Why is the loop integral of the derivative coupling π around a lopsided cone, and when does it stop being π?

I am working with a two-state, two-mode model of the butatriene cation, with one tuning mode and one coupling mode. The conical intersection has different slopes g and h along the two modes, so the derivative coupling is not uniform around a circle centred on it. Yet its loop integral is supposed to be π whatever g/h is. I have also read that the integral is "quantised" in multiples of π, and that on larger loops it drifts away from those values because of other electronic states. How can both be true? Does the sign change of the wavefunction drift too? I would like a derivation with the assumptions spelled out.

Answer

The coupling is the sum of two terms. One is half the gradient of a mixing angle, and its loop integral is π times an integer. The other records how the plane spanned by the two states turns inside the full electronic space. It vanishes in a two-state space, and otherwise its loop integral is the flux of a curl fixed by the couplings to the other states. The sign change is set by the integer.

1. Premises and conventions

Let x and y be two nuclear coordinates, with any others held fixed. Write ∇ = (∂x, ∂y), u × v = u_x v_y − u_y v_x and curl u = ∂x u_y − ∂y u_x. Let S be a closed region of the plane with the topology of a disc, and C its smooth boundary, traversed anticlockwise.

P1. The electronic Hamiltonian H(x, y) is a real symmetric M × M matrix in a fixed orthonormal basis and depends smoothly on x and y. Its eigenvalues are E₁ ≤ E₂ ≤ …, and its eigenvectors |k⟩ are chosen real and orthonormal.

P2. The lowest two states are separated from the rest: if M > 2, then E₂ < E₃ throughout S.

P3. E₁ and E₂ meet at finitely many points of S, none of them on C. Each is conical, meaning that the gap opens linearly with distance in every direction of the plane.

The derivative couplings and the loop integral are defined by

τ_kj = ⟨k|∇j⟩,   I = ∮ τ₁₂ · dl along C.

Differentiating ⟨k|j⟩ = δ_kj for real vectors gives τ_kj = −τ_jk, so τ₁₁ = τ₂₂ = 0. Differentiating H|j⟩ = E_j|j⟩ and projecting on a state ⟨k| of different energy gives ⟨k|∇H|j⟩ + E_k τ_kj = E_j τ_kj, that is

τ_kj = ⟨k|∇H|j⟩/(E_j − E_k).   (1)

2. Splitting the coupling into two terms

By P2, the projector onto states 1 and 2 is a contour integral of the resolvent of H along a path that avoids all eigenvalues. It is therefore smooth throughout S, including the points where E₁ = E₂. A smooth vector bundle over a disc is trivial, so the range of this projector has a real orthonormal basis |a⟩, |b⟩ that is smooth and single-valued on S.

In that basis H acts on the pair as a real symmetric 2 × 2 matrix, with elements

H_aa = W + X,   H_bb = W − X,   H_ab = Y,   (2)

where W, X and Y are smooth functions of position. Put X = ρ cos θ and Y = ρ sin θ, with ρ = √(X² + Y²). The eigenvalues are E₁ = W − ρ and E₂ = W + ρ, and substitution confirms the eigenvectors

|1⟩ = −sin(θ/2)|a⟩ + cos(θ/2)|b⟩,
|2⟩ = cos(θ/2)|a⟩ + sin(θ/2)|b⟩.   (3)

The mean energy W does not enter them, so a tilt of the cone has no effect on the coupling. The intersections are the points where X = Y = 0.

Differentiate the second line of (3):

∇|2⟩ = ½∇θ |1⟩ + cos(θ/2) ∇|a⟩ + sin(θ/2) ∇|b⟩.

Project on ⟨1| and use ⟨a|∇a⟩ = ⟨b|∇b⟩ = 0 and ⟨a|∇b⟩ = −⟨b|∇a⟩. The last two terms combine to [cos²(θ/2) + sin²(θ/2)]⟨b|∇a⟩, so

τ₁₂ = ½∇θ + A,   A = ⟨b|∇a⟩.   (4)

The field A is smooth on all of S. The singular part is the gradient, which follows from tan θ = Y/X:

∇θ = (X∇Y − Y∇X)/(X² + Y²).   (5)

As the nuclei go once around C, the point (X, Y) traces a closed curve that misses the origin, by P3. Its polar angle, followed continuously, changes by 2πN, where the integer N is the winding number of that curve. Integrating (4) gives

I = πN + ∮ A · dl.   (6)

This split does not depend on which smooth basis was picked, apart from its orientation. Rotating |a⟩, |b⟩ through a smooth single-valued angle χ(x, y) changes θ to θ − 2χ and A to A + ∇χ, which alters neither term of (6). Reversing the orientation, |b⟩ → −|b⟩, reverses θ and A and hence the sign of I. The overall sign is thus a convention, fixed here by (3) and by the choice of |a⟩, |b⟩.

3. The elliptical cone

Take M = 2. The fixed basis itself then serves as |a⟩, |b⟩, so A = 0 and τ₁₂ = ½∇θ.

Put the origin at an intersection and expand X and Y to first order. The gap is 2ρ, so P3 says that the linear map from (x, y) to (X, Y) is invertible. Its determinant

J = ∂xX ∂yY − ∂yX ∂xY

is therefore nonzero; call its sign s. By the singular value decomposition, the map is a diagonal matrix with entries g and sh, where g, h > 0, between two rotations. One rotation is absorbed in the choice of the x and y axes and the other in a constant angle χ. The linear cone is then

X = gx,   Y = shy.

With x = r cos φ and y = r sin φ, the ratio Y/X is independent of r, so the radial component of τ₁₂ vanishes. For the angular component,

X ∂Y/∂φ − Y ∂X/∂φ = s g h r² (cos²φ + sin²φ) = s g h r²,
X² + Y² = r² (g² cos²φ + h² sin²φ).

The angular component of a gradient is (1/r) ∂/∂φ, so (4) and (5) give

τ_φ = s g h/[2r (g² cos²φ + h² sin²φ)].   (7)

The product r|τ_φ| runs between h/(2g) on the x axis and g/(2h) on the y axis. At a given radius the coupling is largest in the direction of the smaller slope, where the gap is narrowest.

On a circle the line element is r dφ, so the radius cancels. The four quadrants contribute equally. In the first, substitute t = (h/g) tan φ, which runs from 0 to ∞. Then dt = (h/g) dφ/cos²φ and g² cos²φ + h² sin²φ = g² cos²φ (1 + t²), so

g h dφ/(g² cos²φ + h² sin²φ) = dt/(1 + t²).

Both slopes have dropped out, and

I = 4 · (s/2) ∫₀^∞ dt/(1 + t²) = 4 · (s/2) · (π/2) = sπ.   (8)

So |I| = π for any g/h. The image of the circle in the (X, Y) plane is an ellipse with semi-axes gr and hr. The ratio g/h controls how the change of θ is distributed along the path, while the ellipse goes around the origin once whatever its shape.

4. Any loop, any number of cones

Now let X and Y be general smooth functions. On a circle of radius r about an intersection, the linear part of (X, Y) has length at least r·min(g, h), while the remainder is of order r². For small enough r the remainder is the shorter of the two, so it can be switched off continuously without the curve touching the origin. An integer that varies continuously is constant, so the small circle has the winding number s of the linear cone.

Remove such a small disc around each intersection in S. On what remains, ∇θ is smooth and locally a gradient, so its curl is zero. By Stokes' theorem its integral along C equals the sum of its anticlockwise integrals along the small circles. Hence

N = Σ_i s_i,   (9)

where s_i is the sign of J at the i-th enclosed intersection, all signs being evaluated with the same basis |a⟩, |b⟩. This argument concerns X and Y alone and holds for any M. For M = 2, where A = 0, it gives the quantisation rule

I = πN = π Σ_i s_i.

The integer is a signed count. For example, take the linear plus quadratic Jahn–Teller form X + iY = Fζ + G(ζ*)², with ζ = x + iy and F, G > 0. It vanishes at r = 0 and at the three points with r = F/G and cos 3φ = −1. Its determinant is J = F² − 4G²r², which equals F² at the centre and −3F² at the outer points. A centred circle therefore gives I = π if its radius is below F/G, and I = (1 − 3)π = −2π if it is above.

5. Other states and the enclosed curl

For M > 2 the field A need not vanish. It is smooth on all of S, so Stokes' theorem applies with no points removed:

∮ A · dl = ∬ B dx dy over S,   B = curl A.

Away from the intersections curl ∇θ = 0, so (4) shows that B = curl τ₁₂ there. In the curl of ⟨1|∇2⟩ the mixed second derivatives of |2⟩ cancel, leaving

B = ⟨∂x 1|∂y 2⟩ − ⟨∂y 1|∂x 2⟩.

Insert the completeness relation Σ_k |k⟩⟨k| = 1 in each product. Since the vectors are real,

B = Σ_k τ_k1 × τ_k2.

The term k = 1 contains τ₁₁ and the term k = 2 contains τ₂₂, so both are zero. What survives comes from the other states, and (1) expresses it through the Hamiltonian:

B = Σ_{k≥3} τ_k1 × τ_k2
  = Σ_{k≥3} ⟨k|∇H|1⟩ × ⟨k|∇H|2⟩/[(E_k − E₁)(E_k − E₂)].   (10)

The gap E₂ − E₁ is absent from the denominators, and those that appear are nonzero by P2. Combining (6), (9) and (10) gives the result, valid under P1 to P3:

I = π Σ_i s_i + ∬ (Σ_{k≥3} τ_k1 × τ_k2) dx dy over S.   (11)

The departure of I from π times the net winding equals the enclosed flux of the curl due to the other states. Three consequences follow.

First, take a circle of radius R centred on a cone and enclosing no other. Expand the smooth function B about its central value B₀. The linear terms integrate to zero over the disc, so

I = sπ + πR²B₀ + O(R⁴).   (12)

The quantised value is the limit as the loop shrinks, and for B₀ ≠ 0 the departure starts in proportion to the area.

Second, rotating the two states into each other adds a gradient to their coupling and leaves its curl unchanged. In a region where B ≠ 0, no such rotation can produce a diabatic pair whose mutual derivative coupling vanishes.

Third, the sign change does not drift. After one circuit |a⟩ and |b⟩ return to themselves and θ/2 has advanced by πN, so (3) gives

|1⟩ → (−1)^N |1⟩,   |2⟩ → (−1)^N |2⟩.   (13)

Because τ₁₁ = τ₂₂ = 0, following the real eigenvectors continuously is parallel transport. The factor in (13) is therefore the geometric phase factor, and the phase is πN modulo 2π whatever the flux of B. Both states acquire the same factor, which is why τ₁₂ is single-valued although the states need not be.

6. Numerical illustration: a two-mode model for the butatriene cation

Let Q_t and Q_c be dimensionless tuning and coupling coordinates, and take in (2)

X = δ + gQ_t,   Y = hQ_c.

The harmonic restoring terms, taken equal for the two states, belong to W and need no values. Assume the round parameters δ = 0.3 eV, g = 0.2 eV and h = 0.3 eV. All numbers below belong to this model and are not data for the molecule.

The intersection lies at Q_t = −δ/g = −1.5, Q_c = 0. With x = Q_t + δ/g and y = Q_c we have X = gx and Y = hy, so s = +1. By (7), rτ_φ varies from 0.750 on the tuning axis to 0.333 along the coupling direction. Numerical integration around a circle centred on the cone nevertheless gives I/π = 1.0000, as (8) requires. By (9), a circle of radius 1 about Q_t = Q_c = 0, which misses the cone, has I = 0, while one of radius 2 about the same point encloses it and has I = π.

To see the second term of (11), add a third state in a way that leaves the two energy surfaces unchanged. With a constant L and D = L² + x² + y², define in a fixed three-dimensional basis the orthonormal vectors

|a⟩ = (L² − x² + y², −2xy, −2Lx)/D,
|b⟩ = (−2xy, L² + x² − y², −2Ly)/D,
|3⟩ = (2Lx, 2Ly, L² − x² − y²)/D,

and take

H = W + X(|a⟩⟨a| − |b⟩⟨b|) + Y(|a⟩⟨b| + |b⟩⟨a|) + Δ|3⟩⟨3|.

The eigenvalues are W − ρ, W + ρ and W + Δ. The constant L is the displacement scale on which the third basis state mixes into the pair. Assume L = 10 and Δ = 2 eV. On a disc of radius R about the cone ρ ≤ R·max(g, h), so P2 holds for R < Δ/max(g, h) = 6.67.

The line integral comes from differentiating |a⟩ and projecting on ⟨b|. The derivative of the factor 1/D drops out because ⟨b|a⟩ = 0, and the rest gives

A = (2y, −2x)/D.

On the circle of radius R this is A · dl = −2R² dφ/(L² + R²), so (6) yields

I = π − 4πR²/(L² + R²).   (14)

The flux can be found separately from the couplings to the third state. Differentiation gives ∂x|3⟩ = (2L/D)|a⟩ and ∂y|3⟩ = (2L/D)|b⟩. With (3) and antisymmetry,

τ₃₁ = (2L/D)(sin(θ/2), −cos(θ/2)),
τ₃₂ = −(2L/D)(cos(θ/2), sin(θ/2)).

Their cross product is B = −4L²/D², and its flux through the disc is

Φ = −∫₀^R 4L² · 2πr dr/(L² + r²)² = −4πR²/(L² + R²).

This is the departure found in (14), as (11) demands. The table compares a numerical integration of ⟨1|∇2⟩ around the circle with the flux and with the area term of (12), for which B₀ = −4/L² = -0.04.

R      I/π (numerical)      Φ/π      R²B₀
0.5      0.9900      -0.0100      -0.0100
1.0      0.9604      -0.0396      -0.0400
2.0      0.8462      -0.1538      -0.1600
4.0      0.4483      -0.5517      -0.6400

In each row I/π = 1 + Φ/π. By (14) the integral falls to zero at R = L/√3 = 5.77, which is still inside the range where P2 holds. On that circle, as on each circle in the table, N = 1, and both electronic states change sign after one circuit.

The loop integral leaves π quadratically and then falls smoothly through zero, while the winding number that fixes the sign change stays at N = 1. The plot shows I/π from (14) against the radius of a circle centred on the cone, for L = 10, with the numerical values of the table as points; its distance below the line N = 1 is the magnitude of the enclosed flux, |Φ|/π. The area term of (12) follows it closely on small loops and overestimates the departure on larger ones.

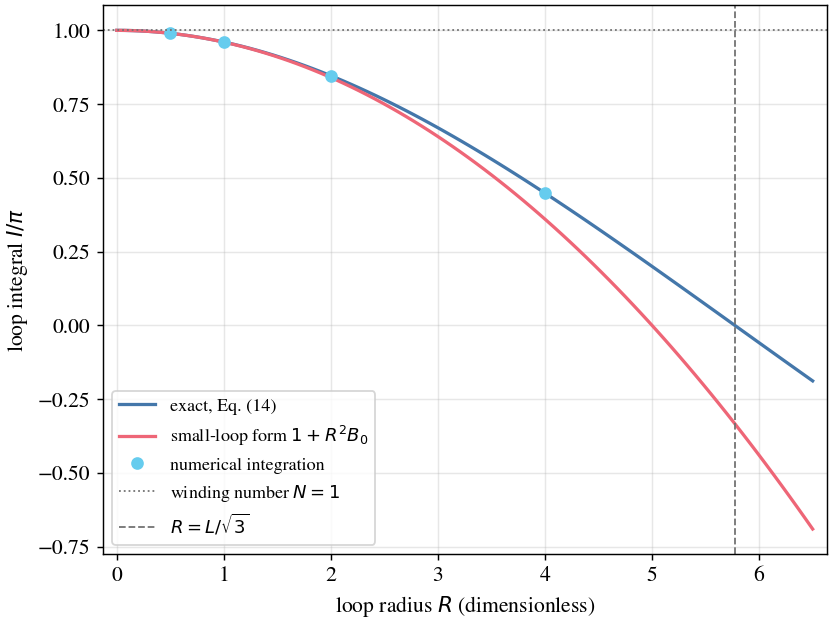

